# Welton picture and screening of the self-energy

**Problem.** Find the mean square displacement that the vacuum field gives a bound electron, and the resulting shift of a hydrogen-like $ns$ level. Derive the law by which this shift scales when other electrons screen the nucleus. Evaluate the scaling factor for a $1s$ electron to first order in the screening, and apply it to a model of the $1s$ vacancy level of lead.

## 1. Conventions and premises

SI units are used. The electron has charge $-e$ and mass $m$, and

$$\alpha=\frac{e^2}{4\pi\epsilon_0\hbar c},\qquad \lambda_C=\frac{\hbar}{mc},\qquad a=\frac{\lambda_C}{Z\alpha}.$$

Here $\lambda_C$ is the reduced Compton wavelength and $a$ is the Bohr radius for nuclear charge $Ze$. The symbol $V$ denotes the potential *energy* of the electron, and a positive shift $\Delta E$ raises a level. Brackets $\langle\dots\rangle_{\rm vac}$ denote an average over the vacuum of the field, and plain brackets an average over the electron orbital.

- **P1.** The electron obeys the Schrödinger equation in a static, spherical potential $V$. The nucleus is a fixed point charge, and $Z\alpha<1$.
- **P2.** The quantised radiation field is in its vacuum state. It acts through its electric field, taken in the dipole approximation, that is, without dependence on the electron's position.
- **P3.** Modes with $\omega_{\min}<\omega<\omega_{\max}$ drive the electron as if it were free, and the other modes are dropped. The assumed cut-offs are $\hbar\omega_{\max}=mc^2$, the energy scale at which the kinematics of P1 ends, and $\hbar\omega_{\min}=(Z\alpha)^2mc^2$, which makes $\omega_{\min}$ the orbital frequency $Z\alpha c/a$.
- **P4.** The self-energy shift is the change in the orbital average of $V$ caused by the driven displacement, taken to lowest order in its mean square. The kinetic energy of the driven motion is counted as part of the mass $m$.
- **P5.** Other electrons enter as a static, spherical number density $\rho(r)$. This cloud is not displaced by the field, and exchange is left out.
- **P6.** The screened electron has the same cut-offs as the electron of the hydrogen-like ion with the same $Z$.

P1 to P4 define the Welton picture. P5 and P6 extend it to screening.

## 2. Mean square displacement

In a quantisation volume $\Omega$ the electric field at the electron is

$$\mathbf E(t)=i\sum_{\mathbf k,\mu}\sqrt{\frac{\hbar\omega}{2\epsilon_0\Omega}}\;\mathbf u_{\mathbf k\mu}\left(\hat a_{\mathbf k\mu}e^{-i\omega t}-\hat a^\dagger_{\mathbf k\mu}e^{i\omega t}\right),\tag{1}$$

with $\omega=ck$, two real unit polarisation vectors $\mathbf u_{\mathbf k\mu}$ perpendicular to $\mathbf k$, and $[\hat a_{\mathbf k\mu},\hat a^\dagger_{\mathbf k'\mu'}]=\delta_{\mathbf k\mathbf k'}\delta_{\mu\mu'}$.

By P3 the displacement obeys $m\,\delta\ddot{\mathbf r}=-e\mathbf E$. Two time derivatives multiply each mode by $-\omega^2$, so the driven solution is

$$\delta\mathbf r(t)=\frac{ie}{m}\sum_{\mathbf k,\mu}\sqrt{\frac{\hbar}{2\epsilon_0\Omega\,\omega^3}}\;\mathbf u_{\mathbf k\mu}\left(\hat a_{\mathbf k\mu}e^{-i\omega t}-\hat a^\dagger_{\mathbf k\mu}e^{i\omega t}\right).\tag{2}$$

This is linear in $\hat a$ and $\hat a^\dagger$, so $\langle\delta\mathbf r\rangle_{\rm vac}=0$. In a product of two components, the vacuum average is $1$ for $\hat a\hat a^\dagger$ of the same mode and zero for the other pairings. Hence

$$\langle\delta r_i\,\delta r_j\rangle_{\rm vac}=\frac{e^2\hbar}{2\epsilon_0m^2\Omega}\sum_{\mathbf k}\frac1{\omega^3}\sum_\mu (u_{\mathbf k\mu})_i\,(u_{\mathbf k\mu})_j .$$

The two polarisation vectors and $\mathbf k/k$ form an orthonormal basis. The sum over $\mu$ is therefore $\delta_{ij}-k_ik_j/k^2$, and its average over directions is $\tfrac23\delta_{ij}$. For large $\Omega$ the sum over $\mathbf k$ of a function of $\omega$ becomes

$$\frac1\Omega\sum_{\mathbf k}\;\to\;\int\frac{4\pi k^2\,dk}{(2\pi)^3}=\int\frac{\omega^2\,d\omega}{2\pi^2c^3}.$$

Collecting the factors gives

$$\langle\delta r_i\,\delta r_j\rangle_{\rm vac}=\delta_{ij}\,\frac{e^2\hbar}{6\pi^2\epsilon_0m^2c^3}\int_{\omega_{\min}}^{\omega_{\max}}\frac{d\omega}{\omega}.\tag{3}$$

Take the trace, insert $e^2=4\pi\epsilon_0\hbar c\,\alpha$ and use the cut-offs of P3:

$$\boxed{\langle\delta r^2\rangle_{\rm vac}=\frac{2\alpha}{\pi}\,\lambda_C^2\,\Lambda,\qquad \Lambda=\ln\frac{\omega_{\max}}{\omega_{\min}}=\ln\left[(Z\alpha)^{-2}\right].}\tag{4}$$

The condition $Z\alpha<1$ makes $\Lambda$ positive. Multiplying the ratio of the cut-offs by a constant $C$ adds $\ln C$ to $\Lambda$. The coefficient of the logarithm of $Z\alpha$ is thus independent of that choice, whereas a constant added to the logarithm depends on it.

## 3. Shift of a level

### Expansion of the potential

Where $V$ is smooth, Taylor's theorem gives

$$V(\mathbf r+\delta\mathbf r)=V+\sum_i\delta r_i\,\partial_iV+\frac12\sum_{i,j}\delta r_i\,\delta r_j\,\partial_i\partial_jV+\dots$$

The linear term has zero vacuum average. By (3), $\langle\delta r_i\delta r_j\rangle_{\rm vac}=\tfrac13\delta_{ij}\langle\delta r^2\rangle_{\rm vac}$, so the quadratic term averages to $\tfrac16\langle\delta r^2\rangle_{\rm vac}\nabla^2V$. First-order perturbation theory in this extra potential gives

$$\boxed{\Delta E=\frac16\,\langle\delta r^2\rangle_{\rm vac}\,\langle\nabla^2V\rangle .}\tag{5}$$

### Justification at the nucleus

The nuclear potential $V_N=-Z\alpha\hbar c/r$ is singular at the origin. Since $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$,

$$\nabla^2V_N=4\pi Z\alpha\hbar c\,\delta^3(\mathbf r),\tag{6}$$

and the use of this distribution in (5) needs a separate argument.

Each mode is an oscillator in its Gaussian ground state, and (2) is a linear combination of independent modes. The displacement therefore has a Gaussian distribution, with variance $\sigma^2=\tfrac13\langle\delta r^2\rangle_{\rm vac}$ in each Cartesian direction. The averaged nuclear potential is that of a Gaussian charge, $-(Z\alpha\hbar c/r)\,\mathrm{erf}(r/\sqrt2\sigma)$. It differs from $V_N$ by

$$\delta V_N(r)=\frac{Z\alpha\hbar c}{r}\,\mathrm{erfc}\frac{r}{\sqrt2\,\sigma}.$$

This function is positive and has a range of order $\sigma$. With $\int_0^\infty r\,\mathrm{erfc}(r/\sqrt2\sigma)\,dr=\sigma^2/2$, its volume integral is

$$\int\delta V_N\,d^3r=2\pi Z\alpha\hbar c\,\sigma^2=\frac16\langle\delta r^2\rangle_{\rm vac}\;4\pi Z\alpha\hbar c .$$

This is the weight that (5) and (6) give to the delta function. Equation (5) therefore holds when the electron density varies little over the distance $\sigma$.

For a hydrogen-like $1s$ orbital the density is proportional to $e^{-2r/a}$, which lies between $1-2r/a$ and $1$. Using $\int_0^\infty r^2\,\mathrm{erfc}(r/\sqrt2\sigma)\,dr=2\sqrt2\,\sigma^3/(3\sqrt\pi)$, the average $\langle\delta V_N\rangle$ falls below the value (5) by a fraction of at most

$$d=\frac{8\sqrt2}{3\sqrt\pi}\,\frac{\sigma}{a}.\tag{7}$$

The lowest order of P4 thus corresponds to the condition $\sigma\ll a$.

## 4. The hydrogen-like ion

The normalised Coulomb $ns$ orbital is

$$\psi^{\rm H}_{ns}(r)=\frac{e^{-r/na}\,L^{(1)}_{n-1}(2r/na)}{\sqrt{\pi n^5a^3}},$$

where the associated Laguerre polynomial has $L^{(1)}_{n-1}(0)=n$. Hence $|\psi^{\rm H}_{ns}(0)|^2=1/(\pi n^3a^3)$, and (6) gives

$$\langle\nabla^2V\rangle_{\rm H}=4\pi Z\alpha\hbar c\,|\psi^{\rm H}_{ns}(0)|^2=\frac{4(Z\alpha)^4mc^2}{n^3\lambda_C^2}.\tag{8}$$

The last form uses $a=\lambda_C/(Z\alpha)$ and $\hbar c=mc^2\lambda_C$. Insert (4) and (8) into (5). The factors $\lambda_C^2$ cancel, and $\tfrac16\cdot\tfrac{2}{\pi}\cdot4=\tfrac{4}{3\pi}$, so

$$\boxed{\Delta E_{\rm H}(ns)=\frac{4\alpha}{3\pi}\,\frac{(Z\alpha)^4}{n^3}\,mc^2\,\ln\left[(Z\alpha)^{-2}\right].}\tag{9}$$

The shift is positive, because the displacement makes the Coulomb well shallower at its centre. An orbital with nonzero angular momentum vanishes at the origin, and (5) gives it no shift in the hydrogen-like ion.

Define the dimensionless self-energy function $F$ by

$$\Delta E_{\rm H}(ns)=\frac{\alpha}{\pi}\,\frac{(Z\alpha)^4}{n^3}\,mc^2\,F.\tag{10}$$

The Welton picture then gives $F=\tfrac43\Lambda$.

## 5. The scaling law for a screened electron

By P5 the screened potential is

$$V(r)=-\frac{Z\alpha\hbar c}{r}+\alpha\hbar c\int\frac{\rho(r')\,d^3r'}{|\mathbf r-\mathbf r'|},$$

where $\rho$ excludes the electron under consideration. Its Laplacian is $4\pi\alpha\hbar c\,[Z\delta^3(\mathbf r)-\rho]$. For the normalised $ns$ eigenfunction $\psi$ of this potential,

$$\langle\nabla^2V\rangle_{\rm scr}=4\pi\alpha\hbar c\left[Z|\psi(0)|^2-\int\rho\,|\psi|^2\,d^3r\right].\tag{11}$$

Equation (5) applies to both the screened electron and the hydrogen-like ion. By P6 the factor $\langle\delta r^2\rangle_{\rm vac}$ is the same in the two cases and cancels in the quotient:

$$\boxed{\Delta E_{\rm scr}(ns)=R\;\Delta E_{\rm H}(ns),\qquad R=\frac{\langle\nabla^2V\rangle_{\rm scr}}{\langle\nabla^2V\rangle_{\rm H}}.}\tag{12}$$

From (8) and (11),

$$R=\frac{|\psi(0)|^2}{|\psi^{\rm H}(0)|^2}-\frac{\int\rho\,|\psi|^2\,d^3r}{Z\,|\psi^{\rm H}(0)|^2}.\tag{13}$$

The first term describes the change of the electron density at the nucleus. The second describes the displacement of the electron relative to the static cloud.

The factor $R$ contains no cut-off. This cancellation rests on P6: a different lower cut-off $\omega'_{\min}$ for the screened electron would, by (4), multiply $\Delta E_{\rm scr}$ by $1+\Lambda^{-1}\ln(\omega_{\min}/\omega'_{\min})$.

The step from (5) to (12) uses the product form of (5) and not the value of $\Lambda$. It therefore carries over to a hydrogen-like self-energy with any function $F$ in (10), including one that contains all orders in $Z\alpha$, under one further premise:

- **P7.** That self-energy is the product of $\langle\nabla^2V\rangle$ and a factor which screening leaves unchanged.

Within P1 to P6, equation (12) is a derived result. With a general $F$, it rests on P7.

## 6. The factor R for a 1s electron

### Scaled equation

Measure lengths by $x=r/a$ and energies in units of $(Z\alpha)^2mc^2$. Let $\nu(x)\,dx$ be the number of screening electrons between $x$ and $x+dx$, and $N$ their total number. The Schrödinger equation becomes

$$\left[-\frac12\nabla_x^2-\frac1x+\frac{y(x)}{Z}\right]\psi=W\psi .$$

By Poisson's equation the screening function $y$ satisfies

$$(xy)''=-\frac{\nu}{x},\tag{14}$$

where primes now denote derivatives with respect to $x$. For a cloud of bounded density, $xy\to0$ at the origin and $xy\to N$ at infinity.

We work to first order in $y/Z$. The unperturbed orbital is $\psi^{\rm H}\propto e^{-x}$, with eigenvalue $-\tfrac12$ and radial probability density

$$w(x)=4x^2e^{-2x}.$$

From here on, plain brackets denote averages with the weight $w$.

### First-order orbital

Put $\psi=\psi^{\rm H}(1+f/Z)$ and $W=-\tfrac12+W_1/Z$. The unperturbed operator minus its eigenvalue turns $\psi^{\rm H}f$ into $-\psi^{\rm H}(wf')'/(2w)$. The terms of order $1/Z$ therefore give

$$(wf')'=2w\,(y-W_1).\tag{15}$$

The product $wf'$ vanishes at both ends of the range, so integration of (15) over all $x$ gives $W_1=\langle y\rangle$. Normalisation of $\psi$ to first order requires $\langle f\rangle=0$. The density at the nucleus changes by the factor $1+2f(0)/Z$, so the quantity to be found is $f(0)$.

Introduce the probability that the electron lies beyond $x$:

$$Q(x)=\int_x^\infty w\,dx'=(1+2x+2x^2)\,e^{-2x}.$$

Since $w=-Q'$ and $Q(0)=1$, integration by parts turns $\langle f\rangle=0$ into

$$f(0)=-\int_0^\infty Q\,f'\,dx .$$

Now define

$$g(x)=x+\ln x-\frac1{2x},\qquad g'=\frac{1+2x+2x^2}{2x^2}=\frac{2Q}{w}.$$

A second integration by parts, followed by (15), gives

$$f(0)=-\frac12\int_0^\infty g'\,wf'\,dx=\frac12\int_0^\infty g\,(wf')'\,dx=\big\langle g\,(y-\langle y\rangle)\big\rangle .$$

The boundary terms vanish. At the origin $wf'$ goes to zero at least as fast as $x^2$ while $g$ grows as $1/x$, and at infinity $wf'$ decays exponentially. With $\bar g=\langle g\rangle$, the result can be written $f(0)=\langle(g-\bar g)\,y\rangle$.

### Result

The second term of (13) already carries a factor $1/Z$. At first order it is evaluated with the unperturbed orbital, for which $|\psi^{\rm H}(x)|^2/|\psi^{\rm H}(0)|^2=e^{-2x}$. Therefore

$$\boxed{R=1-\frac{A+B}{Z},\qquad A=-2\big\langle(g-\bar g)\,y\big\rangle,\qquad B=\int_0^\infty\nu\,e^{-2x}\,dx .}\tag{16}$$

Both $A$ and $B$ are linear in the screening charge, so the contributions of different shells add. A constant potential contributes to neither: $\langle g-\bar g\rangle=0$, and a constant has zero Laplacian.

## 7. Screening by the K and L shells

### The integrals

For integer $q\ge0$,

$$\int_0^\infty x^qe^{-bx}dx=\frac{q!}{b^{q+1}},\qquad \int_0^\infty x^qe^{-bx}\ln x\,dx=\frac{q!}{b^{q+1}}\,(H_q-\gamma-\ln b),$$

where $H_q=1+\tfrac12+\dots+\tfrac1q$, $H_0=0$, and $\gamma$ is Euler's constant. The three terms of $g$ then give

$$\bar g=\frac32+\left(\frac32-\gamma-\ln2\right)-\frac12=\frac52-\gamma-\ln2 .$$

The screening functions below are sums of terms $x^{p-1}e^{-(b-2)x}$. Each such term contributes to $\langle(g-\bar g)y\rangle$ the integral $J_p(b)=4\int_0^\infty x^{p+1}e^{-bx}(g-\bar g)\,dx$, which is

$$J_p(b)=\frac{4\,(p+1)!}{b^{p+2}}\left[\frac{p+2}{b}-\frac{b}{2(p+1)}+H_{p+1}-\frac52-\ln\frac b2\right].\tag{17}$$

**Check.** Place $N$ screening electrons at the nucleus, so that $y=N/x$. Since $J_0(2)=-\tfrac32$, equation (16) gives $A=3N$, $B=N$ and $R=1-4N/Z$. This agrees to first order with $R=(1-N/Z)^4$, which follows from (8) on replacing $Z$ by $Z-N$.

### The other 1s electron

At first order the screening electrons occupy unperturbed hydrogen-like orbitals. For the second K electron $\nu_K=w$, and the solution of (14) is

$$y_K=\frac{1-(1+x)\,e^{-2x}}{x}.$$

Equation (17) gives $J_0(4)=-\tfrac34-\tfrac14\ln2$ and $J_1(4)=-\tfrac5{32}-\tfrac18\ln2$. Hence

$$A_K=-2\left[J_0(2)-J_0(4)-J_1(4)\right]=\frac{19}{16}-\frac34\ln2,\qquad B_K=4\int_0^\infty x^2e^{-4x}dx=\frac18 .$$

Their sum is

$$S_K=A_K+B_K=\frac{21}{16}-\frac34\ln2 .\tag{18}$$

### The filled L shell

The radial probability densities are $\tfrac18x^2(2-x)^2e^{-x}$ for $2s$ and $\tfrac1{24}x^4e^{-x}$ for $2p$. Two $2s$ and six $2p$ electrons give

$$\nu_L=x^2\left(1-x+\tfrac12x^2\right)e^{-x},\qquad y_L=\frac{8-\left(8+6x+2x^2+\tfrac12x^3\right)e^{-x}}{x},$$

where $y_L$ solves (14) with $N=8$. With $\ell=\ln\tfrac32$, equation (17) gives

$$J_0(3)=-\frac{28}{27}-\frac49\ell,\qquad J_1(3)=-\frac29-\frac8{27}\ell,$$

$$J_2(3)=\frac4{81}-\frac8{27}\ell,\qquad J_3(3)=\frac{28}{81}-\frac{32}{81}\ell .$$

Therefore

$$A_L=-2\left[8J_0(2)-8J_0(3)-6J_1(3)-2J_2(3)-\tfrac12J_3(3)\right]=\frac4{81}\,(107-248\,\ell),$$

$$B_L=\int_0^\infty x^2\left(1-x+\tfrac12x^2\right)e^{-3x}dx=\frac2{27}-\frac2{27}+\frac4{81}=\frac4{81}.$$

Their sum is

$$S_L=A_L+B_L=\frac{16}{81}\left(27-62\ln\frac32\right).\tag{19}$$

## 8. Illustration: the 1s vacancy level of lead

### Model

Take $Z$ = 82. The assumed model atom has hydrogen-like K and L shells. Its remaining 72 electrons are represented by a constant potential, which does not affect $R$. The self-energy shifts of all electrons outside the K shell are assumed to be the same with and without the vacancy.

The energy of the vacancy level is the energy of the atom with one $1s$ electron removed, minus that of the atom with a full K shell. In the full shell, each of the two $1s$ electrons is screened by its partner and by the L shell. In the vacancy state, the remaining $1s$ electron has lost the screening by its partner. The two factors are

$$R_{\rm full}=1-\frac{S_K+S_L}{Z},\qquad R_{\rm hole}=1-\frac{S_L}{Z}.$$

The self-energy contribution to the vacancy level is the difference between the two states:

$$\Delta E_{\rm level}=(R_{\rm hole}-2R_{\rm full})\,\Delta E_{\rm H}(1s)=-\left(1-\frac{2S_K+S_L}{Z}\right)\Delta E_{\rm H}(1s).\tag{20}$$

The term $S_K$ occurs twice. The removed electron was screened by its partner, and its removal also raises the self-energy of that partner.

### Values

| Quantity | Source | Value |
|---|---|---|
| $Z\alpha$ | Section 1 | 0.598 |
| $a$ | Section 1 | 645 fm |
| $\Lambda$ | (4) | 1.027 |
| $\sqrt{\langle\delta r^2\rangle_{\rm vac}}$ | (4) | 26.7 fm |
| Bound $d$ | (7) | 5.1 % |
| $\Delta E_{\rm H}(1s)$ | (9) | 208.4 eV |
| $S_K$ | (18) | 0.7926 |
| $S_L$ | (19) | 0.3676 |
| $R_{\rm full}$ | (16) | 0.9859 |
| $R_{\rm hole}$ | (16) | 0.9955 |
| Shift of each $1s$ electron, full K shell | (12) | 205.4 eV |
| Shift of the $1s$ electron, vacancy state | (12) | 207.5 eV |

Equation (20) gives

$$\Delta E_{\rm level}=-\Delta E_{\rm H}(1s)+\frac{2S_K}{Z}\,\Delta E_{\rm H}(1s)+\frac{S_L}{Z}\,\Delta E_{\rm H}(1s).$$

The K-shell screening term is 4.03 eV and the L-shell term is 0.93 eV. Together they reduce the magnitude of the shift by 2.38 %.

All three screening factors in the figure lie below $1$, by an amount that falls as $1/Z$. The curves show $R_{\rm hole}$, $R_{\rm full}$ and the factor $2R_{\rm full}-R_{\rm hole}$ of the vacancy level against $Z$, to first order in the screening and with the same hydrogen-like K and L shells throughout. The factor of the level lies lowest because it contains $S_K$ twice, and for lead it is 0.9762.

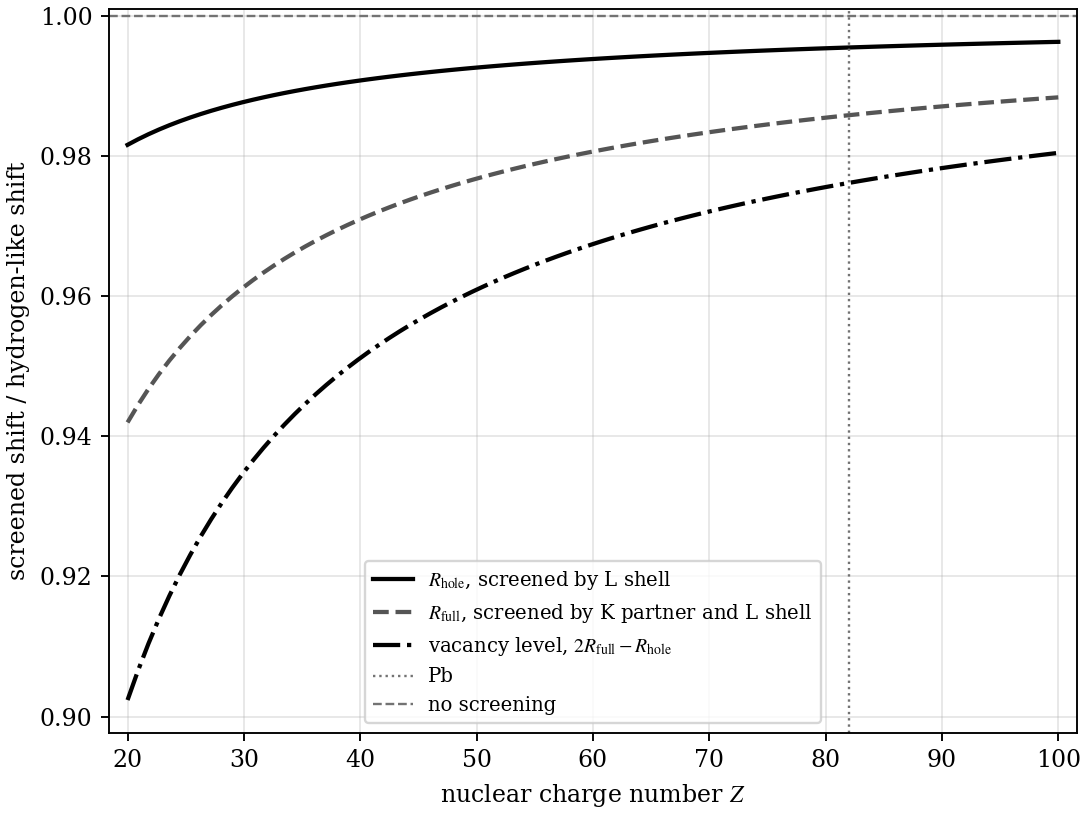

These energies belong to the model and depend on its assumed cut-offs. Doubling $\omega_{\max}/\omega_{\min}$ multiplies each of them by $1+(\ln2)/\Lambda$ = 1.67, and leaves $R_{\rm full}$, $R_{\rm hole}$ and the relative reduction unchanged. For a general hydrogen-like function $F$, under P7, equations (10) and (20) give a level shift of $F$ times -148.6 eV.

With the Welton value $F=\tfrac43\Lambda$ = 1.369, the self-energy shifts the $1s$ vacancy level of the model lead atom by

**$\Delta E_{\rm level}$ = -203.4 eV.**

The self-energy thus lowers the energy needed to create the vacancy, and screening makes this lowering smaller by 5.0 eV than the hydrogen-like value.